\section*{Arithmetic intensity and the roofline bound}

\paragraph{Machine model.}
A processor has $p$ cores. Each core performs at most $P_1$ floating-point operations (flop) per second and owns a fast memory of $M$ words. All cores share one slow memory, with which they exchange at most $B$ bytes per second in total, reads and writes together. The peak rate is $P_{\mathrm{peak}}=pP_1$. The counting conventions are:
\begin{itemize}
\item A word is one real double-precision number of 8 bytes. A complex number takes two words. The prefix G means $10^9$.
\item A real addition or multiplication is one flop, a multiply-add two. Sums are accumulated from zero, so an inner product of length $k$ costs $2k$ flop.
\item Arithmetic acts on words in the core's own fast memory. The temporaries of a single step sit in registers that are not counted in $M$. Cores exchange no data directly.
\item Inputs start in slow memory and results end there. Writing a word costs 8 bytes and requires no preceding read.
\end{itemize}
A \emph{schedule} fixes the order of operations and transfers, and thereby what stays in fast memory. Let it perform $W$ flop and move $Q$ bytes in the time $T$. Its rate and its \emph{arithmetic intensity} are
\begin{equation}
P=\frac{W}{T},\qquad I=\frac{W}{Q}.
\label{eq:def}
\end{equation}
Intensities are given in flop/byte throughout.

\subsection*{Problem 1. The roof}
(a) Bound $P$ in terms of $I$. (b) Find $P$ when arithmetic and transfers each run at full rate but never simultaneously. (c) Bound the speed-up $P/P_1$ at fixed $B$ and $I$. (d) Evaluate the bound for a model machine with the assumed parameters $p=20$, $P_1=50$ Gflop/s, $B=100$ GB/s and $M=65536$.

\paragraph{Solution.}
(a) The arithmetic takes at least $W/P_{\mathrm{peak}}$ and the transfers at least $Q/B$. Both take place within $T$, so
\begin{equation}
T\ge\max\left(\frac{W}{P_{\mathrm{peak}}},\frac{Q}{B}\right).
\label{eq:time}
\end{equation}
Dividing $W$ by each side gives the \emph{roofline bound}
\begin{equation}
P\le\min(P_{\mathrm{peak}},IB),\qquad I^*=\frac{P_{\mathrm{peak}}}{B}.
\label{eq:roof}
\end{equation}
The two branches meet at the \emph{ridge point} $I^*$. A schedule is called memory-bound for $I<I^*$ and compute-bound for $I\ge I^*$. Equality holds if the activity that needs more time runs at its full rate during the whole of $T$.

(b) Without overlap the two times add:
\begin{equation}
T_{\mathrm{ser}}=\frac{W}{P_{\mathrm{peak}}}\left(1+\frac{I^*}{I}\right),\qquad
P_{\mathrm{ser}}=P_{\mathrm{peak}}\frac{I}{I+I^*}.
\label{eq:serial}
\end{equation}
The ratio of $P_{\mathrm{ser}}$ to the roof is $\max(I,I^*)/(I+I^*)$. It lies between $1/2$ and 1 and equals $1/2$ at the ridge. Overlap therefore at most doubles the rate of this schedule.

(c) With $P_{\mathrm{peak}}=pP_1$, Eq.~\eqref{eq:roof} becomes
\begin{equation}
\frac{P}{P_1}\le\min(p,p_{\mathrm s}),\qquad p_{\mathrm s}=\frac{IB}{P_1}.
\label{eq:speedup}
\end{equation}
The ridge point grows in proportion to $p$. Cores added beyond $p_{\mathrm s}$ do not raise the roof.

(d) The model machine has $P_{\mathrm{peak}}=1000$ Gflop/s and $I^*=10$. To be compute-bound, a schedule must perform at least 80 flop per word moved. All rates and times below belong to this model machine.

\subsection*{Problem 2. Matrix-vector product}
Let $X$ be a dense real $k\times m$ matrix and $y$ a vector of length $k$, with $k+2\le M$. Find the largest intensity of $z=X^{\mathsf T}y$, evaluated as $m$ inner products.

\paragraph{Solution.}
The work is $W=m\cdot(2k)$. Every word of $X$ and $y$ must be read at least once and every word of $z$ written at least once. This minimum is reached by keeping $y$ in fast memory, streaming $X$ column by column, and storing each inner product when it is complete. The space needed is $k$ words for $y$, one for the current entry of $X$ and one for the accumulator. Hence $Q=8(km+k+m)$ and
\begin{equation}
I_{\mathrm{mv}}=\frac{1}{4\,(1+1/m+1/k)}<\frac14,\qquad
\lim_{m,k\to\infty}I_{\mathrm{mv}}=\frac14.
\label{eq:mv}
\end{equation}
Each matrix entry costs 8 bytes and takes part in one multiply-add, so a larger fast memory cannot raise this value. For independent products on the cores of the model machine, $P<B/4=25$ Gflop/s, a fraction 0.025 of the peak.

\subsection*{Problem 3. Tiled matrix multiplication}
Let $Z=X^{\mathsf T}Y$ with real $X$ of size $k\times m$ and $Y$ of size $k\times n$. Divide $Z$ into tiles of size $b_1\times b_2$, where $b_1$ divides $m$ and $b_2$ divides $n$. One tile at a time stays in fast memory until it is complete. (a) Find $I$ and the best shape at a given tile area. (b) Find the largest square tile that fits. (c) Find the smallest square tile that is compute-bound.

\paragraph{Solution.}
(a) The entries are
\begin{equation}
Z_{rs}=\sum_{l=1}^{k}X_{lr}Y_{ls},\qquad W=2mnk.
\label{eq:product}
\end{equation}
Set the tile to zero in fast memory. For each $l$, load the $b_1$ entries of row $l$ of $X$ and the $b_2$ entries of row $l$ of $Y$ that belong to the tile, and add their outer product to it. After $k$ steps, store the tile. One tile moves $k(b_1+b_2)+b_1b_2$ words, and there are $mn/(b_1b_2)$ tiles:
\begin{equation}
Q=8mnk\left(\frac1{b_1}+\frac1{b_2}+\frac1k\right),\qquad
\frac1I=4\left(\frac1{b_1}+\frac1{b_2}+\frac1k\right).
\label{eq:rect}
\end{equation}
The choice $b_1=m$, $b_2=1$ reproduces Eq.~\eqref{eq:mv}. By the inequality of arithmetic and geometric means, $1/b_1+1/b_2\ge2/\sqrt{b_1b_2}$, with equality for $b_1=b_2=b$. The square tile is thus the best at a given area, with
\begin{equation}
I_{\mathrm{mm}}(b)=\frac{b/8}{1+b/(2k)},\qquad
\lim_{k\to\infty}I_{\mathrm{mm}}=\frac b8.
\label{eq:mm}
\end{equation}
The term $b/(2k)$ is the ratio of words stored to words loaded.

(b) The tile and the two row segments need $b^2+2b\le M$ words, so
\begin{equation}
b\le b_{\max}=\left\lfloor\sqrt{M+1}-1\right\rfloor.
\label{eq:fit}
\end{equation}
The model machine has $b_{\max}=255$.

(c) The condition $I_{\mathrm{mm}}\ge I^*$ reads $8/b+4/k\le1/I^*$. For $k\le4I^*$ it has no solution: the stores by themselves take at least as long as the arithmetic. For $k>4I^*$,
\begin{equation}
b\ge b^*=\frac{8I^*}{1-4I^*/k}.
\label{eq:bstar}
\end{equation}
A compute-bound square tiling exists if a common divisor of $m$ and $n$ lies between $b^*$ and $b_{\max}$. Since $b^*>8I^*$, this requires
\begin{equation}
M>(8I^*)^2=\left(\frac{8pP_1}{B}\right)^2.
\label{eq:capacity}
\end{equation}
At fixed bandwidth, this necessary capacity per core grows as the square of the number of cores.

\subsection*{Problem 4. A limit for all schedules of the product}
Let one core perform the $mnk$ multiply-adds of Eq.~\eqref{eq:product} in any order. Take $X$ and $Y$ to be distinct arrays. Each entry of $Z$ has one accumulator, which is created once as a zero in fast memory and may be stored and reloaded. Bound $Q$ from below. Use the Loomis--Whitney inequality: a finite set of points of the three-dimensional integer lattice, whose projections on the coordinate planes have $n_X$, $n_Y$ and $n_Z$ points, has at most $\sqrt{n_Xn_Yn_Z}$ points.

\paragraph{Solution.}
Call each load and each creation of an accumulator an \emph{arrival}. Cut the run into consecutive segments of $2M$ arrivals; the last may be shorter. At most $M$ words are present when a segment starts, so it has access to at most $3M$ distinct words.

Represent a multiply-add by the lattice point $(r,s,l)$. Its three projections label the words $X_{lr}$, $Y_{ls}$ and $Z_{rs}$ that it needs. Within one segment $n_X+n_Y+n_Z\le3M$, and the number $F$ of multiply-adds obeys
\begin{equation}
F\le\sqrt{n_Xn_Yn_Z}\le\left(\frac{n_X+n_Y+n_Z}{3}\right)^{3/2}\le M^{3/2}.
\label{eq:segment}
\end{equation}
There are therefore at least $mnk/M^{3/2}$ segments, and all but the last are full. The number of arrivals is at least $2M(mnk/M^{3/2}-1)$.

The arrivals consist of the loads and $mn$ creations. The transfers consist of the loads and at least $mn$ stores. Transfers are thus at least as numerous as arrivals, and
\begin{equation}
Q\ge Q_{\min}=8\left(\frac{2mnk}{\sqrt M}-2M\right).
\label{eq:qmin}
\end{equation}
The argument holds whatever the fast memory contains at the start. For $mnk>M^{3/2}$ it gives
\begin{equation}
I\le\frac{\sqrt M/8}{1-M^{3/2}/(mnk)}.
\label{eq:imax}
\end{equation}
Compare this with Eq.~\eqref{eq:mm} at $b=b_{\max}$, for $m$ and $n$ multiples of $b_{\max}$. As $M\to\infty$ and $k/\sqrt M\to\infty$, both expressions are asymptotic to $\sqrt M/8$. In this limit the square tiling is optimal, including its numerical factor. The model machine has $\sqrt M/8=32$.

\subsection*{Problem 5. Single-pass complex FFT}
Let $N$ be a power of two and $\omega=e^{-2\pi\mathrm i/N}$. The discrete Fourier transform
\begin{equation}
\hat f_q=\sum_{l=0}^{N-1}\omega^{lq}f_l
\label{eq:dft}
\end{equation}
is computed in place by the radix-2 algorithm. The data are read once and written once. The $N/2$ factors $\omega^q$ are already resident in fast memory, and every multiplication by one of them is counted as a full complex product. Find $I$. Can such a transform be compute-bound on the model machine?

\paragraph{Solution.}
Split the sum into even and odd $l$. Let $g_q$ and $u_q$ be the transforms of length $N/2$ of the even and the odd entries. Since $\omega^{N/2}=-1$,
\begin{equation}
\hat f_q=g_q+\omega^qu_q,\qquad
\hat f_{q+N/2}=g_q-\omega^qu_q,\qquad 0\le q<N/2.
\label{eq:butterfly}
\end{equation}
Each such pair needs one complex product (four real multiplications and two additions) and two complex additions (4 flop), together 10 flop. Thus $W(N)=W(N/2)+W(N/2)+5N$ with $W(1)=0$, which is solved by $W=5N\log_2N$.

Reading $N$ complex numbers moves $16N$ bytes, and writing them moves as many again. The reordering of the input is done by placing each number as it is loaded, at no further traffic. With $Q=32N$,
\begin{equation}
I_{\mathrm{FFT}}=\frac{5}{32}\log_2N.
\label{eq:fft}
\end{equation}
The premise of a single pass requires $3N\le M$: the data take $2N$ words and the factors $N$ words.

On the model machine this allows $\log_2N\le14$. Hence $I_{\mathrm{FFT}}\le2.19$, and independent transforms on the cores run at $P\le219$ Gflop/s. The ridge would require $\log_2N\ge32I^*/5=64$. Every single-pass transform that fits is memory-bound. The available intensity grows as $\log_2M$ for this FFT and as $\sqrt M$ for the tiled product.

\subsection*{Problem 6. The density-fitted MP2 contraction}
Take a closed-shell molecule with real canonical Hartree--Fock orbitals $\phi$ and orbital energies $\varepsilon$. There are $o$ correlated occupied orbitals $i,j$ and $v$ virtual orbitals $a,c$. Write $(f|g)$ for the Coulomb interaction of two charge distributions, and $K^{ij}_{ac}=(ia|jc)$ for that of $\phi_i\phi_a$ and $\phi_j\phi_c$. The second-order M{\o}ller--Plesset (MP2) correlation energy is
\begin{equation}
E=\sum_{i,j}e_{ij},\qquad
e_{ij}=\sum_{a,c}\frac{2\bigl(K^{ij}_{ac}\bigr)^2-K^{ij}_{ac}K^{ij}_{ca}}{\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_c}.
\label{eq:mp2}
\end{equation}
Fit each orbital product with $k$ linearly independent real functions $\chi_\mu$ by minimising the Coulomb self-energy of the residual. Write $K^{ij}$ as a matrix product, and find the work and the intensity of forming the matrices needed for $E$.

\paragraph{Solution.}
Define the positive definite matrix $J_{\mu\nu}=(\chi_\mu|\chi_\nu)$ and the $k\times v$ matrices $G^i_{\mu a}=(\chi_\mu|ia)$. Let $g$ be column $a$ of $G^i$. For the fit $\sum_\mu d_\mu\chi_\mu$, the self-energy of the residual is $(ia|ia)-2d^{\mathsf T}g+d^{\mathsf T}Jd$, which is smallest at $d=J^{-1}g$. Replacing both orbital products by their fits gives
\begin{equation}
K^{ij}=(G^i)^{\mathsf T}J^{-1}G^j=(L^i)^{\mathsf T}L^j,\qquad L^i=J^{-1/2}G^i.
\label{eq:df}
\end{equation}
This is Eq.~\eqref{eq:product} with $m=n=v$.

From Eq.~\eqref{eq:df}, $K^{ji}=(K^{ij})^{\mathsf T}$. Exchanging $a$ and $c$ in Eq.~\eqref{eq:mp2} then shows $e_{ji}=e_{ij}$, so the pairs with $i\ge j$ suffice. Define the \emph{contraction} as the task of forming and storing these matrices, in full also for $i=j$, from the $L^i$ in slow memory. The construction of the $L^i$ and the energy sum are separate tasks and are not counted. The number of pairs, the work per pair and the total work are
\begin{equation}
n_{\mathrm p}=\frac{o(o+1)}2,\qquad w=2v^2k,\qquad W=n_{\mathrm p}w=o(o+1)v^2k.
\label{eq:work}
\end{equation}
Assign each pair to one core, which finishes it before starting another. Two schedules perform the same $W$:
\begin{itemize}
\item \emph{Columns.} Each column of $K^{ij}$ is a separate matrix-vector product, for which $L^i$ is read anew. The intensity is Eq.~\eqref{eq:mv} with $m=v$.
\item \emph{Tiles.} Each $K^{ij}$ is built from $b\times b$ tiles, with $b$ a divisor of $v$. The intensity is Eq.~\eqref{eq:mm}.
\end{itemize}
All pairs have equal work and equal traffic, so the intensity of one pair is that of the whole contraction. If $o$, $v$ and $k$ grow in proportion to the size of the molecule, $W$ grows asymptotically as its fifth power, while $I$ tends to $b/8$ for tiles of fixed size. The column schedule requires $k+2\le M$ and has $I<1/4$ throughout that range.

\subsection*{Problem 7. Naphthalene and a silicon cluster}
Apply the roofline bound on the model machine to the contraction for naphthalene, C$_{10}$H$_8$, and for the hydrogen-terminated silicon cluster Si$_{10}$H$_{16}$. Assume 30 orbital basis functions per C atom, 34 per Si atom and 14 per H atom, and 3 fitting functions per orbital basis function. Assume also that 1 core orbital per C atom and 5 per Si atom are left uncorrelated. Which square tiles fit and are compute-bound? Compare them with the column schedule.

\paragraph{Solution.}
Naphthalene has 68 electrons in 34 occupied orbitals, and 412 basis functions. The cluster has 156 electrons in 78 occupied orbitals, and 564 basis functions. Subtracting the core orbitals from the occupied ones gives $o$, and subtracting the occupied orbitals from the basis size gives $v$. Equations~\eqref{eq:work} and \eqref{eq:bstar} then yield:
\begin{center}
\begin{tabular}{lrrrrrr}
 & $o$ & $v$ & $k$ & $n_{\mathrm p}$ & $W$ (Gflop) & $b^*$\\
\hline
C$_{10}$H$_8$ & 24 & 378 & 1236 & 300 & 106.0 & 82.7\\
Si$_{10}$H$_{16}$ & 28 & 486 & 1692 & 406 & 324.5 & 81.9
\end{tabular}
\end{center}
For both molecules $b=v$ exceeds $b_{\max}$, neither 4 nor 5 divides $v$, and $v/6<b^*$. The tiles that fit and are compute-bound are therefore $b=v/2$ and $b=v/3$. Equations~\eqref{eq:mv}, \eqref{eq:mm}, \eqref{eq:roof} and \eqref{eq:time} give the intensities, the upper bounds on the rate and the lower bounds on the time:
\begin{center}
\begin{tabular}{llrrrr}
 & schedule & $b$ & $I$ & $P/P_{\mathrm{peak}}\le$ & $T$ (ms) $\ge$\\
\hline
C$_{10}$H$_8$ & columns & -- & 0.249 & 0.0249 & 4253\\
 & $b=v/18$ & 21 & 2.60 & 0.260 & 407\\
 & $b=v/6$ & 63 & 7.68 & 0.768 & 138\\
 & $b=v/3$ & 126 & 15.0 & 1 & 106\\
 & $b=v/2$ & 189 & 21.9 & 1 & 106\\
\hline
Si$_{10}$H$_{16}$ & columns & -- & 0.249 & 0.0249 & 13015\\
 & $b=v/18$ & 27 & 3.35 & 0.335 & 969\\
 & $b=v/6$ & 81 & 9.89 & 0.989 & 328\\
 & $b=v/3$ & 162 & 19.3 & 1 & 325\\
 & $b=v/2$ & 243 & 28.3 & 1 & 325
\end{tabular}
\end{center}
At equal work, tiling lowers the time bound for naphthalene by a factor of 40.1. Going from $v/3$ to $v/2$ leaves the roof unchanged but shortens the time without overlap, Eq.~\eqref{eq:serial}, from 177 ms to 154 ms.

How close to the peak can each schedule come? The plot shows the roof, Eq.~\eqref{eq:roof}, and the rate without overlap, Eq.~\eqref{eq:serial}, against $I$ for the model machine with $I^*=10$; each molecule's schedules are marked on the roof, from left to right in the order of the table. The columns, whose points nearly coincide, and the tiles up to $b=v/6$ lie on the memory-bound slope, while $b=v/3$ and $b=v/2$ lie on the flat part, where only the rate without overlap still rises with $I$.

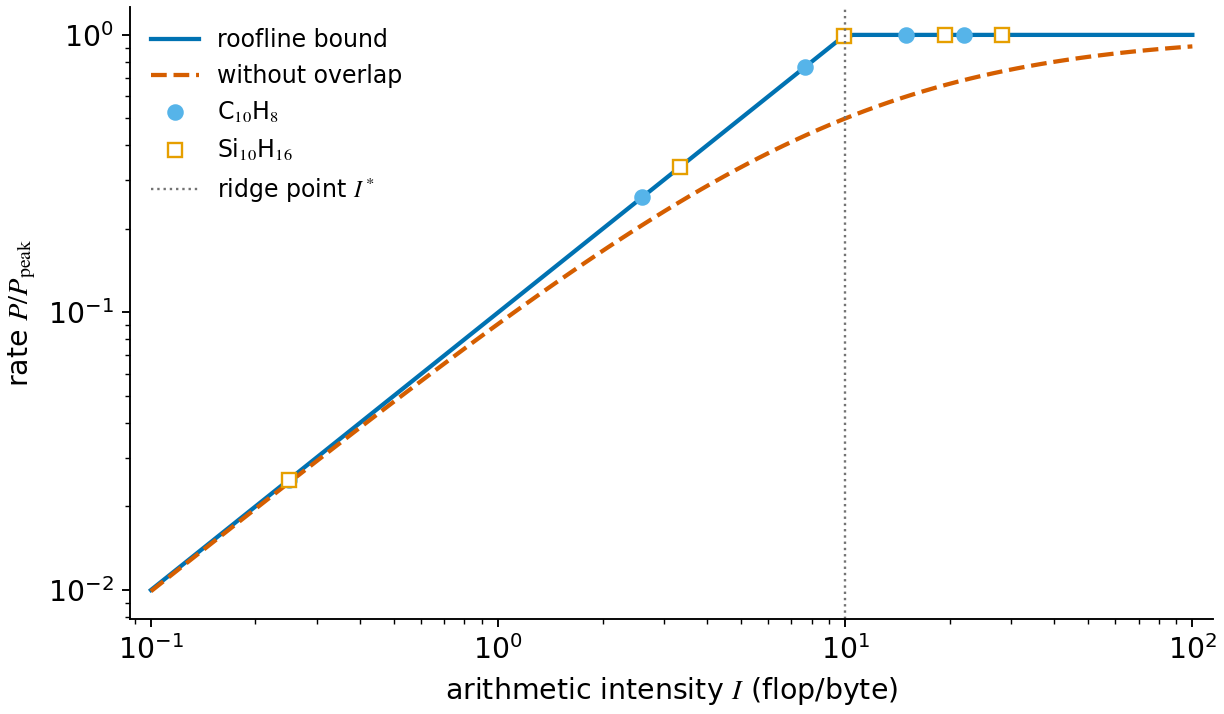

\subsection*{Problem 8. More cores for the contraction}
Keep $P_1$, $B$ and $M$, take $b=v/2$, and let $p$ vary. (a) Bound the time, given that pairs are indivisible. (b) Find where the roof stops rising. (c) Bound the gain from any other order of operations within a pair. (d) Find the fast memory that square tiles need to keep naphthalene compute-bound on 60 cores.

\paragraph{Solution.}
(a) Some core receives at least $\lceil n_{\mathrm p}/p\rceil$ pairs, so Eq.~\eqref{eq:time} sharpens to
\begin{equation}
T\ge\max\left(\left\lceil\frac{n_{\mathrm p}}p\right\rceil\frac{w}{P_1},\ \frac{W}{IB}\right).
\label{eq:pairs}
\end{equation}
On 20 cores the pairs of naphthalene divide evenly, 15 to a core, and the bound of Problem 7 stands. For the cluster some core has at least 21 pairs, which raises the bound to 336 ms.

(b) Equation~\eqref{eq:speedup} gives $p_{\mathrm s}=43.9$ for naphthalene and $p_{\mathrm s}=56.7$ for the cluster. For any number of cores, these tilings take at least $W/(IB)$, which is 48.3 ms and 115 ms respectively.

(c) The $n_{\mathrm p}-o$ pairs with $i>j$ have distinct factors, so Eq.~\eqref{eq:qmin} applies to each of them. Their traffic alone requires
\begin{equation}
T\ge\frac{8(n_{\mathrm p}-o)}{B}\left(\frac{2v^2k}{\sqrt M}-2M\right).
\label{eq:floor}
\end{equation}
This is 27.6 ms for naphthalene and 90.5 ms for the cluster. Reordering within pairs can lower the transfer times of (b) by factors of at most 1.75 and 1.27.

(d) On 60 cores the ridge moves to $I^*=30$. For naphthalene the tile $b=v/2$ is now memory-bound, with $P/P_{\mathrm{peak}}\le0.732$. Equation~\eqref{eq:bstar} demands $b\ge265.8$, and the one divisor of $v$ that meets this is $v$ itself. A whole pair matrix must then be resident, which takes $v^2+2v$ words per core, or 2.19 times the assumed $M$. With that capacity the naphthalene contraction has $I=41.0>I^*$, and its time bound is $W/P_{\mathrm{peak}}=35.3$ ms.